# Two joined chains: transmission through one bond, and the bond that transmits most

## Model and conventions

I take two semi-infinite harmonic chains. Atoms $n\le 0$ have mass $m_1$ and are linked by springs $k_1$. Atoms $n\ge 1$ have mass $m_2$ and are linked by springs $k_2$. One spring $k_{12}$ joins atom 0 to atom 1. All masses and spring constants are positive, each atom moves along one coordinate, and forces act between nearest neighbours.

The real displacement of atom $n$ is $\mathrm{Re}[u_n e^{-i\omega t'}]$, with time $t'$ and $\omega>0$. The phase advance per atom in chain $j$ is $q_j$, a pure number. I want the fraction $\mathcal T(\omega)$ of the incident energy current that crosses the bond, and then the $k_{12}$ that makes it largest.

## Waves in each chain

Away from the joint, Newton's law reads

$$m_j\omega^2u_n=k_j(2u_n-u_{n-1}-u_{n+1}).$$

Inserting $u_n=e^{\pm iq_jn}$ gives $m_j\omega^2=2k_j(1-\cos q_j)$, hence

$$\omega=\omega_j\sin\frac{q_j}{2},\qquad \omega_j=2\sqrt{\frac{k_j}{m_j}},\qquad 0<q_j<\pi .$$

On this branch $d\omega/dq_j=(\omega_j/2)\cos(q_j/2)>0$, so $e^{iq_jn}$ travels to the right and $e^{-iq_jn}$ to the left.

Both chains carry waves when $0<\omega<\min(\omega_1,\omega_2)$, and I work in this range. Above the cutoff $\omega_j$, the ansatz $u_n=\lambda^n$ gives $\lambda+1/\lambda=2-m_j\omega^2/k_j<-2$. Then $\lambda$ is real and negative with $|\lambda|\neq1$, so chain $j$ has no travelling wave.

## Matching at the bond

For a wave of unit amplitude arriving from the left, the scattering boundary condition is

$$u_n=e^{iq_1n}+r\,e^{-iq_1n}\quad(n\le0),\qquad u_n=t\,e^{iq_2(n-1)}\quad(n\ge1).$$

There is no incoming wave on the right. These forms satisfy Newton's law at every atom except 0 and 1, where the remaining equations are

$$m_1\omega^2u_0=k_1(u_0-u_{-1})+k_{12}(u_0-u_1),$$

$$m_2\omega^2u_1=k_2(u_1-u_2)+k_{12}(u_1-u_0).$$

I continue the left-hand formula to $n=1$ and call its value there $\phi_1=e^{iq_1}+re^{-iq_1}$. The continued wave obeys the bulk equation at $n=0$:

$$m_1\omega^2u_0=k_1(2u_0-u_{-1}-\phi_1).$$

Subtracting this from the true equation at atom 0 leaves

$$k_1(\phi_1-u_0)=k_{12}(u_1-u_0).$$

In the same way I continue the right-hand formula to $n=0$, where it equals $\psi_0=te^{-iq_2}$. Subtracting its bulk equation from the true equation at atom 1 leaves

$$k_2(u_1-\psi_0)=k_{12}(u_1-u_0).$$

Both conditions say that the tension in the joining spring equals the tension that the continued chain would have in its own spring.

Now I define

$$a_j=k_j(1-e^{-iq_j}),\qquad \mathrm{Im}\,a_j=k_j\sin q_j>0 .$$

With $u_0=1+r$ and $u_1=t$ the two conditions become

$$-a_1^*-a_1r=a_2t,\qquad k_{12}(t-1-r)=a_2t .$$

## Solving for the amplitudes

The first condition gives $r=-(a_1^*+a_2t)/a_1$, so

$$1+r=\frac{a_1-a_1^*-a_2t}{a_1}.$$

I put this into the second condition and multiply by $a_1$:

$$t\,[k_{12}(a_1+a_2)-a_1a_2]=k_{12}(a_1-a_1^*) .$$

Let $D=k_{12}(a_1+a_2)-a_1a_2$. Since $D/(a_1a_2)=k_{12}(1/a_1+1/a_2)-1$ and $\mathrm{Im}(1/a_j)=-\mathrm{Im}\,a_j/|a_j|^2<0$, $D$ cannot vanish. With $a_1-a_1^*=2ik_1\sin q_1$,

$$t=\frac{2ik_{12}k_1\sin q_1}{D}.$$

Substituting $t$ into the expression for $r$ and cancelling the common factor $a_1$ gives

$$r=-\frac{k_{12}(a_1^*+a_2)-a_1^*a_2}{D}.$$

## Energy current and transmission

Atom $n$ exerts the force $k_j(u_n-u_{n+1})$ on atom $n+1$. The velocity amplitude of atom $n+1$ is $-i\omega u_{n+1}$. The mean power passed to the right is therefore

$$J=\tfrac12\mathrm{Re}\left[k_j(u_n-u_{n+1})(-i\omega u_{n+1})^*\right]=\tfrac12\omega k_j\,\mathrm{Im}(u_n^*u_{n+1}).$$

The term in $|u_{n+1}|^2$ drops out because it is purely imaginary inside the bracket. A wave $Ae^{iq_jn}$ thus carries $J=\tfrac12\omega k_j|A|^2\sin q_j$. Dividing the transmitted current by the incident current,

$$\mathcal T=\frac{k_2\sin q_2}{k_1\sin q_1}|t|^2
=\frac{4k_1k_2k_{12}^2\sin q_1\sin q_2}{|a_1a_2-k_{12}(a_1+a_2)|^2}. \tag{1}$$

This is symmetric under exchange of the labels 1 and 2, so a wave arriving from the right has the same transmission.

I check energy conservation with the reflected amplitude. Write $D=a_1(k_{12}-a_2)+k_{12}a_2$ and $N=a_1^*(k_{12}-a_2)+k_{12}a_2$, so that $r=-N/D$. The squared moduli of the first terms are equal, and so are those of the second terms. The cross terms leave

$$|D|^2-|N|^2=2\,\mathrm{Re}\left[(a_1-a_1^*)(k_{12}-a_2)k_{12}a_2^*\right]=4k_{12}^2\,\mathrm{Im}\,a_1\,\mathrm{Im}\,a_2 .$$

Dividing by $|D|^2$ gives $1-|r|^2=\mathcal T$, as conservation requires.

## The same result in terms of compliances

The bond stiffness enters (1) in two places. I divide numerator and denominator by $k_{12}^2|a_1a_2|^2$ to collect it in one:

$$\mathcal T=\frac{4\,(k_1\sin q_1/|a_1|^2)(k_2\sin q_2/|a_2|^2)}{|1/k_{12}-1/a_1-1/a_2|^2}.$$

The inverse of $a_j$ follows from $1-e^{-iq}=2i\,e^{-iq/2}\sin(q/2)$:

$$\frac1{a_j}=\frac{1}{2k_j}-iX_j,\qquad X_j=\frac{\cot(q_j/2)}{2k_j}>0 .$$

Its real part does not depend on frequency. Moreover, $k_j\sin q_j/|a_j|^2=-\mathrm{Im}(1/a_j)=X_j$. With

$$S=\frac1{k_{12}}-\frac12\left(\frac1{k_1}+\frac1{k_2}\right)$$

the transmission becomes

$$\mathcal T=\frac{4X_1X_2}{(X_1+X_2)^2+S^2}. \tag{2}$$

To display the frequency, I use $\sin(q_j/2)=\omega/\omega_j$ and $\omega_j/(2k_j)=1/\sqrt{m_jk_j}$. With the impedance $Z_j=\sqrt{m_jk_j}$,

$$X_j=\frac{Y_j}{\omega},\qquad Y_j=\frac{1}{Z_j}\sqrt{1-\frac{\omega^2}{\omega_j^2}},\qquad
\mathcal T=\frac{4Y_1Y_2}{(Y_1+Y_2)^2+\omega^2S^2}. \tag{3}$$

## Low-frequency limit

I hold $k_{12}>0$ fixed and let $\omega\to0$. Then $Y_j\to1/Z_j$ and $\omega^2S^2\to0$, so

$$\mathcal T\to\frac{4/(Z_1Z_2)}{(1/Z_1+1/Z_2)^2}=\frac{4Z_1Z_2}{(Z_1+Z_2)^2}. \tag{4}$$

The bond stiffness has dropped out: in this limit the impedances alone set the transmission.

## Optimal coupling

At fixed $\omega$ in the common band, $X_1$ and $X_2$ are fixed and positive, and $k_{12}$ enters (2) through $S^2\ge0$. The maximum is therefore at $S=0$:

$$\frac1{k_{\rm opt}}=\frac1{2k_1}+\frac1{2k_2},\qquad k_{\rm opt}=\frac{2k_1k_2}{k_1+k_2}. \tag{5}$$

Neither $\omega$ nor the masses appear, so one bond is optimal at every frequency of the common band. Half of a spring $k_j$ has stiffness $2k_j$. The optimal bond is thus half a spring of chain 1 in series with half a spring of chain 2.

Four consequences follow from (2) and (3).

1. **Stiffer is not better beyond the optimum.** $S$ decreases steadily as $k_{12}$ grows and crosses zero at $k_{\rm opt}$. Hence $\mathcal T$ rises up to $k_{\rm opt}$ and falls beyond it.
2. **A rigid bond equals a half-stiff one.** For $k_{12}\to\infty$, $S=-1/k_{\rm opt}$. For $k_{12}=k_{\rm opt}/2$, $S=+1/k_{\rm opt}$. The two transmissions agree at each frequency.
3. **Weak bonds transmit quadratically.** At fixed $\omega$, $S\to1/k_{12}$ to leading order as $k_{12}\to0$, so $\mathcal T/k_{12}^2\to4X_1X_2$.
4. **Full transmission needs $S=0$ and $X_1=X_2$.** This follows from $1-\mathcal T=[(X_1-X_2)^2+S^2]/[(X_1+X_2)^2+S^2]$. Setting $Y_1^2=Y_2^2$ and using $Z_j\omega_j=2k_j$ gives, for $k_1\ne k_2$,

$$\omega_0^2=\frac{4\,(1/Z_1^2-1/Z_2^2)}{1/k_1^2-1/k_2^2}, \tag{6}$$

provided that this value is positive and $\omega_0$ lies in the common band.

## From transmission to heat conductance

I let the incoming waves on the two sides have independent phases and Bose occupations $n_B(\omega,T_L)$ and $n_B(\omega,T_R)$. In an interval $dq$ there are $dq/2\pi$ modes per atom, moving at $d\omega/dq$ atoms per unit time. Their product is $d\omega/2\pi$ in either chain. Since $\mathcal T$ is the same from both sides, the net heat current is

$$Q=\int_0^{\min(\omega_1,\omega_2)}\frac{d\omega}{2\pi}\,\hbar\omega\,\mathcal T(\omega)\,[n_B(\omega,T_L)-n_B(\omega,T_R)] .$$

For a small temperature difference around $T$, the conductance $G=Q/(T_L-T_R)$ is

$$G=\frac{k_B}{2\pi}\int_0^{\min(\omega_1,\omega_2)}\mathcal T(\omega)\left[\frac{y/2}{\sinh(y/2)}\right]^2d\omega,\qquad y=\frac{\hbar\omega}{k_BT}. \tag{7}$$

Here I used $\hbar\omega\,\partial n_B/\partial T=k_By^2e^y/(e^y-1)^2$. The weight is positive and independent of $k_{12}$. Since $k_{\rm opt}$ maximises the integrand at each frequency, it also maximises $G$ at every temperature $T>0$.

## Numerical illustration: an Al/Si chain model with variable bonding

Chain 1 stands for Al and chain 2 for Si. I give the atoms masses of 26.98 amu and 28.09 amu. To fix the springs, I assume that each chain's cutoff obeys $\hbar\omega_j=k_B\Theta_j$, where $\Theta_j$ is the Debye temperature of the solid. The compiled values are 428 K for fcc Al (listed by Wikipedia) and 645 K for diamond-structure Si (listed by M. Råsander, 2015). The results below belong to this one-dimensional model.

From $k_j=m_j\omega_j^2/4$ and $Z_j=\sqrt{m_jk_j}$ I obtain:

| Chain | $\omega_j/2\pi$ (THz) | $k_j$ (N/m) | $Z_j$ (kg/s) |
|---|---|---|---|
| 1 (Al) | 8.92 | 35.2 | 1.26 × 10⁻¹² |
| 2 (Si) | 13.4 | 83.2 | 1.97 × 10⁻¹² |

Equation (5) gives an optimal bond of 49.4 N/m, and (4) gives a low-frequency transmission of 0.951. Equation (6) places full transmission through the optimal bond at 7.58 THz, inside the common band.

Bond stiffness $k_{12}$, in units of $k_{\rm opt}$, is varied in the figure, which shows $\mathcal T$ for these Al and Si chains with the frequency held fixed along each curve. All the curves peak at the same bond, $k_{12}=k_{\rm opt}$, and the loss on either side of it is stronger at higher frequency.

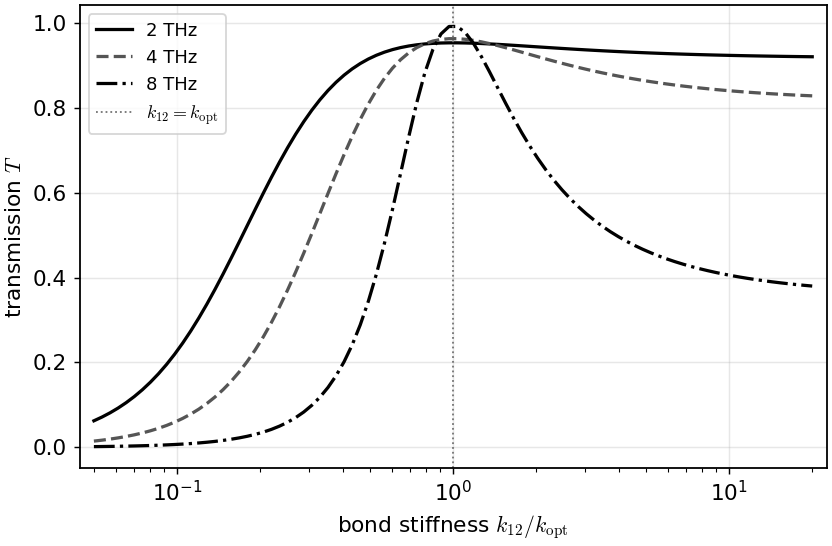

For the remaining numbers I scale (3) with $x=\omega/\omega_1$ and $v=k_{\rm opt}/k_{12}$. Multiplying numerator and denominator by $Z_1^2$, and using $Z_1\omega_1=2k_1$ and $2k_1/k_{\rm opt}=1+k_1/k_2$, I get

$$\mathcal T=\frac{4y_1y_2}{(y_1+y_2)^2+(1+k_1/k_2)^2x^2(v-1)^2},$$

$$y_1=\sqrt{1-x^2},\qquad y_2=\frac{Z_1}{Z_2}\sqrt{1-\frac{\omega_1^2}{\omega_2^2}x^2}.$$

The Al chain has the lower cutoff, so $x$ runs from 0 to 1 in (7), and $y=(\Theta_1/T)x$:

$$G=\frac{k_B\omega_1}{2\pi}\int_0^1\mathcal T\left[\frac{\Theta_1x/2T}{\sinh(\Theta_1x/2T)}\right]^2dx .$$

I vary the bonding through assumed ratios $k_{12}/k_{\rm opt}$ of 0.1, 0.5, 1 and 2, and add the rigid limit. The transmission is taken at 6 THz and the conductance, per pair of chains, at 300 K.

| $k_{12}/k_{\rm opt}$ | $k_{12}$ (N/m) | $\mathcal T$ | $G$ (W/K) |
|---|---|---|---|
| 0.1 | 4.94 | 0.0222 | 2.04 × 10⁻¹¹ |
| 0.5 | 24.7 | 0.641 | 8.42 × 10⁻¹¹ |
| 1 | 49.4 | 0.983 | 1.12 × 10⁻¹⁰ |
| 2 | 98.9 | 0.867 | 1.01 × 10⁻¹⁰ |
| rigid | $\infty$ | 0.641 | 8.42 × 10⁻¹¹ |

Going from the weakest bond in the table to the optimal one multiplies the model's conductance by 5.50. Stiffening the bond further lowers it, and the rigid limit returns to the value found at half the optimal stiffness.